# Mulliken complex: charge-transfer stabilisation is not the binding energy

## A wrong attempt

**The answer reached in this section is wrong.** Mix the real, normalised no-bond state $|DA\rangle$ (energy $E_0$) and dative state $|D^+A^-\rangle$ (energy $E_1$), with overlap $S$ and Hamiltonian element $H_{01}$. Measure energies from the separated neutral molecules. Define

$$b_i=H_{01}-E_iS,\qquad \Delta=E_1-E_0=I_D-A_A-\frac{e^2}{4\pi\varepsilon_0R}+u>0.$$

Here $I_D$ is the donor ionisation energy, $A_A$ the acceptor electron affinity, $R$ the separation; $u$ collects the remaining interactions.

Model a mixed stack of the TTF–chloranil kind by one pair, its frozen neighbours entering through $u$. The model's neutral–ionic boundary is $\Delta=0$. Assume $S=0$, $b_0$ = −0.2 eV and, near the boundary, $\Delta$ = 0.2 eV.

1. The second-order ground-state energy is $E_N=E_0-b_0^2/\Delta$.
2. Charge transfer is the whole bond, so $E_0=0$.
3. The binding energy is $B_{\rm wrong}=b_0^2/\Delta$ = 0.200 eV (**wrong**).

## The symptom

Take $b_0\propto e^{-\kappa R}$, with $\kappa>0$ and constant $u$. Wherever $\Delta>0$,

$$\frac{d\ln B_{\rm wrong}}{dR}=-2\kappa-\frac{e^2}{4\pi\varepsilon_0R^2\Delta}<0,$$

so there is no equilibrium separation. Also $R^6B_{\rm wrong}\to0$ at large $R$: London's non-retarded attraction $-C_6/R^6$, which needs no overlap, is missing.

## The faulty line

Line 2. The energy zero was already fixed at infinite separation. With mutual polarisation included in the no-bond state,

$$E_0=E_{\rm es}+E_{\rm disp}+E_{\rm rep},$$

the sum of electrostatics (including induction), dispersion and exchange repulsion. Separately, line 1 requires $|b_0|\ll\Delta$, which the assumed values violate.

## Mended derivation

With $x=E-E_0$ and $b_1=b_0-S\Delta$, the secular equation $(E_0-E)(E_1-E)=(H_{01}-ES)^2$ becomes

$$(1-S^2)x^2-(\Delta-2b_0S)x-b_0^2=0.$$

Its lower root $x=-\delta$ gives the stabilisation $\delta$ and the binding energy $B=-E_N$; the root spacing gives the band energy:

$$\delta=\frac{\sqrt{\Delta^2+4b_0b_1}-\Delta+2b_0S}{2(1-S^2)},\qquad \boxed{B=-E_0+\delta},$$

$$h\nu_{CT}=\frac{\sqrt{\Delta^2+4b_0b_1}}{1-S^2}.$$

For weak complexes, expand to second order in $b_0/\Delta$ and $S$:

$$E_N\simeq E_0-\frac{b_0^2}{\Delta},\qquad h\nu_{CT}\simeq\Delta+\frac{b_0^2+b_1^2}{\Delta}.$$

At fixed $b_0$, $S$, $A_A$, $R$ and $u$,

$$\frac{d(h\nu_{CT})}{dI_D}\simeq1+S^2-\frac{2b_0^2}{\Delta^2},$$

so their band energy is nearly linear in $I_D$. At given $\Delta$, $b_0$ and $S$, it is independent of $E_0$ and cannot reveal the slip.

## Size of the error

Assume $E_{\rm es}$ = −0.2 eV, $E_{\rm disp}$ = −0.7 eV and $E_{\rm rep}$ = 0.4 eV, so $E_0$ = -0.500 eV. For $S=0$ the quadratic reads $\delta^2+\Delta\delta=b_0^2$, hence

$$B_{\rm wrong}-B=E_0+\frac{\delta^2}{\Delta}.$$

The first term is the slip; the second comes from the expansion. Varying $\Delta$ alone gives these model values, in eV:

| $\Delta$ | $B_{\rm wrong}$ | $\delta$ | $B$ | $B_{\rm wrong}-B$ |
|---|---|---|---|---|
| 2 | 0.020 | 0.020 | 0.520 | -0.500 |
| 0.2 | 0.200 | 0.124 | 0.624 | -0.424 |
| 0.05 | 0.800 | 0.177 | 0.677 | 0.123 |

At $\Delta$ = 0.2 eV the wrong answer is 68% too small, and charge transfer supplies 20% of the binding. The two errors cancel accidentally at $\Delta$ = 0.059 eV. As $\Delta\to0$, $B_{\rm wrong}$ diverges, whereas $\delta\to|b_0|$ and $B$ tends to 0.700 eV, of which charge transfer supplies 29%.

A single crossing, at $\Delta$ = 0.059 eV, is the only agreement between $B_{\rm wrong}$ and $B$, plotted here with $\delta$ against $\Delta$ for $S=0$, $b_0$ = −0.2 eV and $E_0$ = -0.5 eV. At large $\Delta$ the wrong curve merges with $\delta$ and falls towards zero, while $B$ levels off at $-E_0$. At small $\Delta$ the expansion fails and $B_{\rm wrong}$ climbs past $B$, which stays below 0.7 eV.

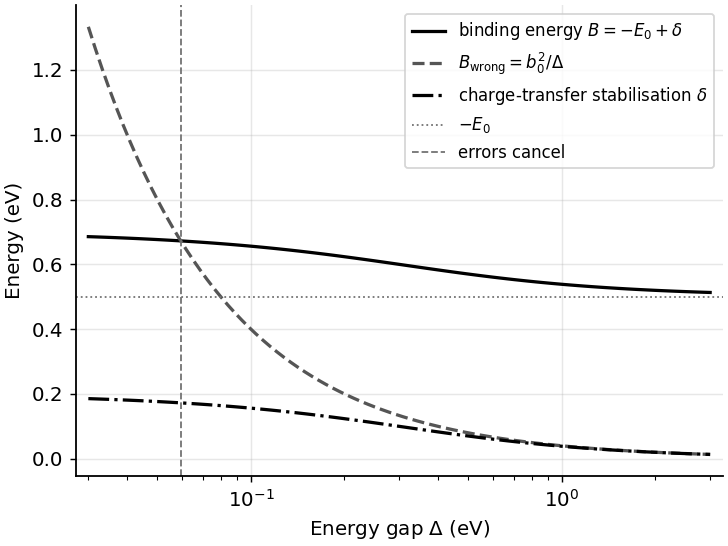

